# Kinetic selection of hydride over fluoride on silicon in HF

## Model and conventions

The surface is an oxide-free, unreconstructed (100) face of a diamond lattice with cube edge $a$. A *site* is one surface atom with its outward ligands. It is either hydride (H) or fluoride (F), with fractions $\theta_H+\theta_F=1$. With $\mathrm{Si_b}$ an atom of the layer beneath, the two reactions are

$$\text{step 1 (exchange):}\quad \mathrm{(Si_b)_2SiH_2+2\,HF\to(Si_b)_2SiF_2+2\,H_2},$$

$$\text{step 2 (removal):}\quad \mathrm{(Si_b)_2SiF_2+2\,HF\to 2\,Si_b{-}H+SiF_4}.$$

Premises:

- Fluorine ligands polarize the back bonds $\mathrm{Si{-}Si_b}$ and make the outer atom positive. HF adds across such a bond with its negative end, F, on the outer atom and with H on the atom beneath.
- The two $\mathrm{Si_b{-}H}$ bonds left by step 2 count as one new H site.
- In each step the first HF molecule limits the rate and the second follows at once, so mixed sites are not counted.
- Sites react independently, with constant probabilities per unit time $k_1>0$ (step 1) and $k_2>0$ (step 2).
- The temperature $T$ and the activities of all reactants and products in the bath are constant.
- Reverse steps are omitted until Problem 6.

Energies are per site, bond energies $D$ are positive, and a negative reaction energy means downhill. We write $\beta=1/k_BT$. A bar marks a steady-state value.

## Problem 1. Geometry and bond count

(a) Find the spacing $d$ of the (100) layers and the site density $n_s$.

(b) With additive bond energies, find the reaction energy of each step and of the whole cycle. Which step breaks an Si–F bond?

**Solution.** (a) The four bond vectors of an atom are $\frac a4(1,1,1)$, $\frac a4(1,-1,-1)$, $\frac a4(-1,1,-1)$ and $\frac a4(-1,-1,1)$, or their negatives. Along $[100]$ two of them rise by $a/4$ and two fall by $a/4$. A surface atom therefore has two back bonds and two ligands, as the reactions above require. The cube holds 8 atoms, so

$$d=\frac a4,\qquad n_s=\frac{8}{a^3}\,d=\frac{2}{a^2}. \tag{1}$$

(b) Step 1 breaks two Si–H and two H–F bonds, and forms two Si–F and two H–H bonds. Step 2 breaks two Si–Si and two H–F bonds, and forms two Si–F and two Si–H bonds. Hence

$$\begin{aligned}\Delta U_1&=2\,(D_{\rm SiH}+D_{\rm HF}-D_{\rm SiF}-D_{\rm HH}),\\ \Delta U_2&=2\,(D_{\rm SiSi}+D_{\rm HF}-D_{\rm SiF}-D_{\rm SiH}).\end{aligned} \tag{2}$$

One cycle restores the H site and has the net effect $\mathrm{Si+4\,HF\to SiF_4+2\,H_2}$, with

$$\Delta U_1+\Delta U_2=2D_{\rm SiSi}+4D_{\rm HF}-4D_{\rm SiF}-2D_{\rm HH}.$$

Neither step breaks an Si–F bond. Fluorine leaves the surface still attached to its silicon atom, and $D_{\rm SiF}$ enters both reaction energies with the same coefficient, $-2$.

## Problem 2. Coverage in time

Set up the rate equation for $\theta_F$ and solve it for $\theta_F(0)=\theta_0$. Find the steady state. How long does a fully fluorinated surface take to reach $\theta_F=\varepsilon$?

**Solution.** Step 1 turns H into F, and step 2 replaces F by H:

$$\frac{d\theta_F}{dt}=k_1(1-\theta_F)-k_2\theta_F=k_1-(k_1+k_2)\,\theta_F .$$

The right side vanishes for

$$\bar\theta_F=\frac{k_1}{k_1+k_2},\qquad \bar\theta_H=\frac{k_2}{k_1+k_2},\qquad \frac{\bar\theta_F}{\bar\theta_H}=\frac{k_1}{k_2}\equiv r. \tag{3}$$

The deviation $\theta_F-\bar\theta_F$ decays at the rate $k_1+k_2$, so

$$\theta_F(t)=\bar\theta_F+(\theta_0-\bar\theta_F)\,e^{-t/\tau},\qquad \tau=\frac1{k_1+k_2}. \tag{4}$$

Every initial coverage leads to the same steady state. For $\theta_0=1$ the initial deviation is $\bar\theta_H$, and a level $\varepsilon$ with $\bar\theta_F<\varepsilon<1$ is reached at

$$t_\varepsilon=\tau\ln\frac{\bar\theta_H}{\varepsilon-\bar\theta_F}. \tag{5}$$

From this start, no immersion time brings $\theta_F$ below $\bar\theta_F$.

## Problem 3. Lifetimes and etch rate

(a) Obtain (3) from the mean lifetimes of the two kinds of site.

(b) Find the steady etch velocity $v$ and show which step limits it.

(c) Find the number of layers $N(t)$ removed up to time $t$.

**Solution.** (a) An H site survives for a time $t$ with probability $e^{-k_1t}$. Its mean lifetime is

$$\int_0^\infty t\,k_1e^{-k_1t}\,dt=\frac1{k_1},$$

and that of an F site is likewise $1/k_2$. A site alternates between the two states. By the law of large numbers, the share of time that it spends as F over many cycles is

$$\frac{1/k_2}{1/k_1+1/k_2}=\frac{k_1}{k_1+k_2},$$

which is (3). The ratio of the coverages is the ratio of the lifetimes.

(b) Each cycle removes one atom. The removal rate per site is

$$J=k_2\bar\theta_F=k_1\bar\theta_H=\frac{k_1k_2}{k_1+k_2},\qquad v=Jd. \tag{6}$$

The velocity follows on dividing the atom flux $n_sJ$ by the number density $n_s/d$.

Let $k_<$ be the smaller and $k_>$ the larger rate constant. Then $J=k_<\,k_>/(k_<+k_>)$, and the fraction multiplying $k_<$ lies between 1/2 and 1:

$$\tfrac12k_<\le J<k_< .$$

The slower step sets the etch rate to within a factor of 2, and the species waiting for that step is the majority on the surface. Conversely, a velocity and a coverage determine both constants: $k_1=v/(d\,\bar\theta_H)$ and $k_2=v/(d\,\bar\theta_F)$.

(c) Integrate $k_2\theta_F(t)$ from (4) and use $k_2\tau=\bar\theta_H$:

$$N(t)=Jt+\bar\theta_H\,(\theta_0-\bar\theta_F)\left(1-e^{-t/\tau}\right). \tag{7}$$

For $\theta_0=1$ the second term tends to $\bar\theta_H^2$ at long times. If $k_2\gg k_1$, this is one layer: the fluorinated layer is stripped off, and the layer beneath emerges as hydride.

## Problem 4. What the polarization must do

Relax the premise on the orientation of HF. Let F sites be removed at a total rate $k_r$, and let a fraction $f<1$ of these events put fluorine on the atoms beneath. Let H sites also be removed directly at a rate $k_0$, leaving hydride. Find the steady coverage and the condition for a hydride majority.

**Solution.** Direct removal replaces H by H and does not change the coverage. Removal of an F site destroys one F site and creates a new one with probability $f$:

$$\frac{d\theta_F}{dt}=k_1\theta_H-k_r\theta_F+fk_r\theta_F .$$

This is the equation of Problem 2 with $k_2=(1-f)\,k_r$, so

$$\frac{\bar\theta_F}{\bar\theta_H}=\frac{k_1}{(1-f)\,k_r}.$$

The removal rate per site becomes $k_0\bar\theta_H+k_r\bar\theta_F$. Thus $k_0$ adds to the etch rate and leaves the termination unchanged.

Hydride is the majority when $(1-f)\,k_r>k_1$. This requires both fast removal, $k_r>k_1$, and the right orientation, $f<1-k_1/k_r$. For $f\to1$ at fixed $k_r$ the surface becomes fully fluorinated, however large $k_r$ is.

The constant $k_2$ in (3) is therefore the rate of those removals that leave hydride. From here on $f=0$ and $k_0=0$.

## Problem 5. Barriers

Take Arrhenius rates $k_i=A_ie^{-\beta E_i}$, with $A_i=\nu_ix$. Here $x$ is the mole fraction of HF, and the frequencies $\nu_i$ and barriers $E_i$ are independent of $T$ and $x$. Define $\Delta E=E_1-E_2$.

(a) Find the coverage ratio, and the $\Delta E$ needed for $\bar\theta_F\le\varepsilon$.

(b) Find how the coverage and the etch rate depend on $x$ and $T$.

**Solution.** (a) Insert the rates in (3):

$$r=\frac{A_1}{A_2}\,e^{-\beta\Delta E}.$$

For equal prefactors,

$$\frac{\bar\theta_F}{\bar\theta_H}=\exp\!\left(-\frac{E_1-E_2}{k_BT}\right),\qquad \bar\theta_F=\frac1{1+e^{\beta\Delta E}}. \tag{8}$$

Hydride then prevails when the back-bond attack has the lower barrier. Unequal prefactors act as a shift of $\Delta E$ by $-k_BT\ln(A_1/A_2)$.

The condition $\bar\theta_F\le\varepsilon$ is equivalent to $r\le\varepsilon/(1-\varepsilon)$, that is, to

$$\Delta E\ge k_BT\,\ln\!\left(\frac{A_1}{A_2}\,\frac{1-\varepsilon}{\varepsilon}\right). \tag{9}$$

Each further $k_BT\ln10$ in $\Delta E$ lowers $r$ by a factor of 10.

(b) Both rates are proportional to $x$. The coverage is therefore independent of $x$, while $v\propto x$ and $\tau\propto1/x$.

From $\bar\theta_F=r/(1+r)$ follows $d\bar\theta_F/d\ln r=\bar\theta_F\bar\theta_H$. With $d\ln r/dT=\Delta E/k_BT^2$,

$$\frac{d\bar\theta_F}{dT}=\bar\theta_F\bar\theta_H\,\frac{\Delta E}{k_BT^2}.$$

For $\Delta E>0$, warming raises the fluoride fraction.

For the etch rate, differentiate $1/J=1/k_1+1/k_2$ with respect to $\beta$, and use $J/k_1=\bar\theta_H$ and $J/k_2=\bar\theta_F$. The apparent activation energy is

$$E_{\rm app}\equiv-\frac{d\ln J}{d\beta}=\bar\theta_HE_1+\bar\theta_FE_2. \tag{10}$$

As the surface approaches full hydride coverage, $E_{\rm app}$ tends to $E_1$.

## Problem 6. Reverse steps and equilibrium

Add the reverse of step 1 (F to H, rate $k_{-1}$) and the reverse of step 2 (redeposition on an H site, making it F, rate $k_{-2}$). Let $\Delta G_i$ be the reaction free energy of step $i$ at the bath composition, and $g_i=\beta\,\Delta G_i$. Impose local detailed balance, $k_{-i}=k_ie^{g_i}$.

(a) Find the steady ratio $R=\bar\theta_F/\bar\theta_H$ and the net removal rate.

(b) Show when $R$ takes the Boltzmann value $e^{-g_1}$.

(c) Bound the difference between $R$ and $r$.

**Solution.** (a) Two processes now create F sites and two destroy them. In the steady state $(k_1+k_{-2})\,\bar\theta_H=(k_{-1}+k_2)\,\bar\theta_F$, so

$$R=\frac{k_1+k_{-2}}{k_{-1}+k_2}=\frac{r+e^{g_2}}{1+r\,e^{g_1}}. \tag{11}$$

The net rate through either step is

$$J=k_1\bar\theta_H-k_{-1}\bar\theta_F=\frac{k_1k_2\left(1-e^{g_1+g_2}\right)}{k_1+k_{-1}+k_2+k_{-2}}. \tag{12}$$

The crystal dissolves when $\Delta G_1+\Delta G_2<0$.

(b) The first form of (12) reads $J=k_1\bar\theta_H\,(1-Re^{g_1})$. Hence $R=e^{-g_1}$ is equivalent to $J=0$. This occurs if the bath is in equilibrium with the crystal, $g_1+g_2=0$. It also occurs in the limit where step 2 is blocked in both directions, $k_2\to0$ at fixed $g_2$.

A dissolving surface has $J>0$ and thus $R<e^{-g_1}$. It carries less fluoride than the exchange equilibrium would give.

(c) Define

$$u=\frac{k_{-2}}{k_1}=\frac{e^{g_2}}{r},\qquad w=\frac{k_{-1}}{k_2}=r\,e^{g_1}.$$

Then $R=r\,(1+u)/(1+w)$. Since $u$ and $w$ are positive,

$$\left|\frac Rr-1\right|=\frac{|u-w|}{1+w}\le\max(u,w). \tag{13}$$

The kinetic ratio (3) holds to this accuracy. The conditions $u\ll1$ and $w\ll1$ say that redeposition is slow compared with fluorination, and that the reverse exchange is slow compared with removal.

## Problem 7. The Si–F bond strength

Strengthen every Si–F bond by $\eta\ge0$. Keep the other bond energies, the entropies, the prefactors and the bath activities fixed. Find the coverage ratio

(a) at fixed barriers $E_1$ and $E_2$;

(b) if each barrier follows its reaction energy linearly, $E_i(\eta)=E_i+\alpha_i\,[\Delta U_i(\eta)-\Delta U_i(0)]$, with $0\le\alpha_i\le1$ and both barriers remaining positive.

**Solution.** By (2), both $\Delta U_i$, and with them both $\Delta G_i$, fall by $2\eta$. The Boltzmann ratio $e^{-g_1}$ grows by the factor $e^{2\beta\eta}$, without bound.

(a) The forward rates are unchanged, and (11) becomes

$$R(\eta)=\frac{r+e^{g_2-2\beta\eta}}{1+r\,e^{g_1-2\beta\eta}}\;\longrightarrow\;r\qquad(\eta\to\infty).$$

Both $u$ and $w$ shrink by $e^{-2\beta\eta}$. A stronger bond suppresses the reverse steps and tightens the bound (13). It does not obstruct step 2, which breaks no Si–F bond.

(b) Now $E_i(\eta)=E_i-2\alpha_i\eta$, so

$$r(\eta)=r(0)\,e^{2\beta(\alpha_1-\alpha_2)\eta}. \tag{14}$$

The quantities $u$ and $w$ are multiplied by $e^{-2\beta\eta(1+\alpha_1-\alpha_2)}$ and $e^{-2\beta\eta(1-\alpha_1+\alpha_2)}$ respectively. Neither grows, because $|\alpha_1-\alpha_2|\le1$. The bound (13) found at $\eta=0$ therefore remains valid.

For $\alpha_1=\alpha_2$ the bond strength cancels from $r$. For $\alpha_1>\alpha_2$, equal prefactors and $\Delta E>0$, the ratio $r$ rises to 1 at

$$\eta^*=\frac{\Delta E}{2(\alpha_1-\alpha_2)}. \tag{15}$$

**Result.** Under the premises of the model, and for $u,w\ll1$, the steady fluoride fraction is $k_1/(k_1+k_2)$. For equal prefactors, $\bar\theta_F/\bar\theta_H=e^{-(E_1-E_2)/k_BT}$. At a given barrier difference this holds whatever the Si–F bond strength. The bond strength changes the ratio to the extent that it changes $E_1-E_2$.

## Problem 8. Si(100) in 1% HF at 25 °C

The bath holds 1% HF by mass in water at $T=$ 298.15 K. The molecular masses are $m_{\rm HF}=$ 20.01 amu and $m_{\rm w}=$ 18.02 amu. Count all dissolved fluorine as HF. The following parameters are assumed, and the results are those of this model of Si(100).

| Assumed parameter | Value |
|---|---|
| Cube edge $a$ | 0.54 nm |
| Frequency $\nu_1=\nu_2$ | 1.0 × 10¹³ s$^{-1}$ |
| Exchange barrier $E_1$ | 0.80 eV |
| Removal barrier $E_2$ | 0.65 eV |
| Free energy $\Delta G_1$ | −0.5 eV |
| Free energy $\Delta G_2$ | −0.5 eV |
| Slopes $\alpha_1$ and $\alpha_2$ | 0.6 and 0.4 |

(a) Find the rates, the steady coverage and the fluorine density.

(b) Find the etch velocity, and the time for a fully fluorinated surface to reach $\varepsilon=$ 0.01.

(c) Vary $E_2$ at fixed $E_1$. Then find the bond strengthening that would remove the hydride majority.

(d) Check the omission of the reverse steps, and compare with the exchange equilibrium.

**Solution.** (a) With $c_m$ the mass fraction of HF,

$$x=\frac{c_m/m_{\rm HF}}{c_m/m_{\rm HF}+(1-c_m)/m_{\rm w}}.$$

This gives $x=$ 0.00901 and $A_1=A_2=$ 9.01 × 10¹⁰ s$^{-1}$. With $k_BT=$ 25.7 meV, the rates are $k_1=$ 0.00270 s$^{-1}$ and $k_2=$ 0.928 s$^{-1}$. An H site lives on average for 370 s, an F site for 1.08 s.

The barrier difference is $\Delta E=$ 0.15 eV, or 5.84 times $k_BT$. By (8), $r=$ 0.00291 and $\bar\theta_F=$ 0.291%.

By (1), $n_s=$ 6.86 × 10¹⁴ cm$^{-2}$. Each F site carries two fluorine atoms, so the fluorine density is $2n_s\bar\theta_F=$ 3.99 × 10¹² cm$^{-2}$.

(b) With $d=$ 0.135 nm, (6) gives $J=$ 0.00270 s$^{-1}$ and $v=$ 3.64 × 10⁻⁴ nm/s. By (10), $E_{\rm app}=$ 0.7996 eV, just below $E_1$.

The relaxation time is $\tau=$ 1.07 s, and (5) gives $t_\varepsilon=$ 5.31 s. By (7), the number of layers removed in that time is 1.00.

(c) At fixed $k_1$, use (8) together with $\tau=\bar\theta_F/k_1$ and $v=k_1\bar\theta_Hd$:

| $\Delta E$ (eV) | $\bar\theta_F$ | $\tau$ (s) | $v$ (nm/s) |
|---|---|---|---|
| -0.05 | 0.875 | 324 | 4.56 × 10⁻⁵ |
| 0.05 | 0.125 | 46.2 | 3.20 × 10⁻⁴ |
| 0.10 | 0.0200 | 7.39 | 3.58 × 10⁻⁴ |
| 0.20 | 4.16 × 10⁻⁴ | 0.154 | 3.65 × 10⁻⁴ |

The ratio $r$ falls by a factor of 10 for every 59.2 meV, while $v$ levels off at $k_1d=$ 3.65 × 10⁻⁴ nm/s. By (9), a fluoride fraction of at most 0.01 requires $\Delta E\ge$ 0.118 eV.

With the assumed slopes, (15) gives $\eta^*=$ 0.375 eV per bond. Both barriers then equal 0.35 eV and are still positive. With equal slopes, $r$ would keep the value found in (a).

(d) The reverse rates give $u=$ 1.2 × 10⁻⁶ and $w=$ 1.0 × 10⁻¹¹. By (13), their omission changes the coverage ratio by a relative amount of at most 1.2 × 10⁻⁶.

If step 2 were blocked, the exchange equilibrium would give $\bar\theta_F/\bar\theta_H=e^{-g_1}=$ 2.8 × 10⁸, a hydride fraction of 3.5 × 10⁻⁹. With step 2 running, the same exchange free energy goes with a hydride coverage of 99.7%. The model surface is hydride-terminated because a fluorinated atom is removed 343 times as fast as a hydride site is fluorinated.

The Si–F bond strengthening $\eta$ is varied in the figure, which shows the steady fluoride fraction at 25 °C for equal prefactors and $\Delta E=$ 0.15 eV at $\eta=0$. The exchange equilibrium would give an almost fully fluorinated surface throughout, whereas with step 2 running and equal slopes $\bar\theta_F$ stays at 0.00291 however strong the bond. With $\alpha_1=$ 0.6 and $\alpha_2=$ 0.4 the barrier difference shrinks as $\eta$ grows, and by (14) the hydride majority is lost at $\eta^*=$ 0.375 eV.

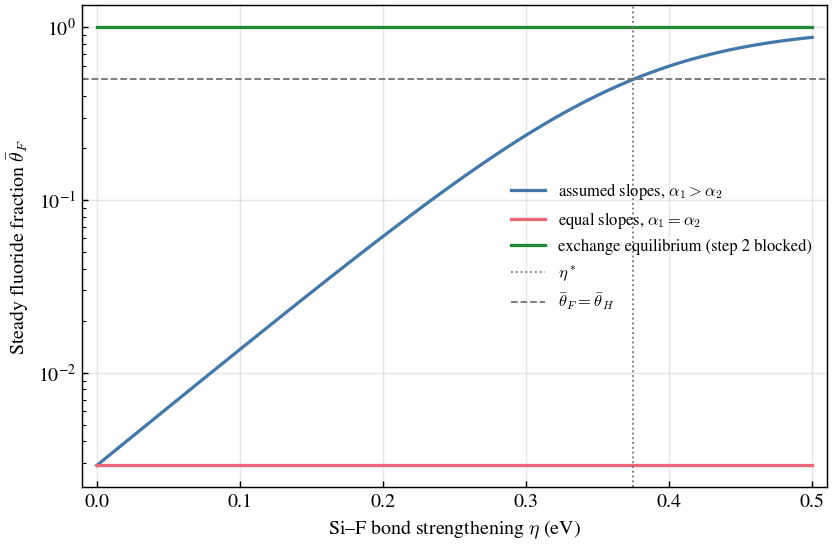

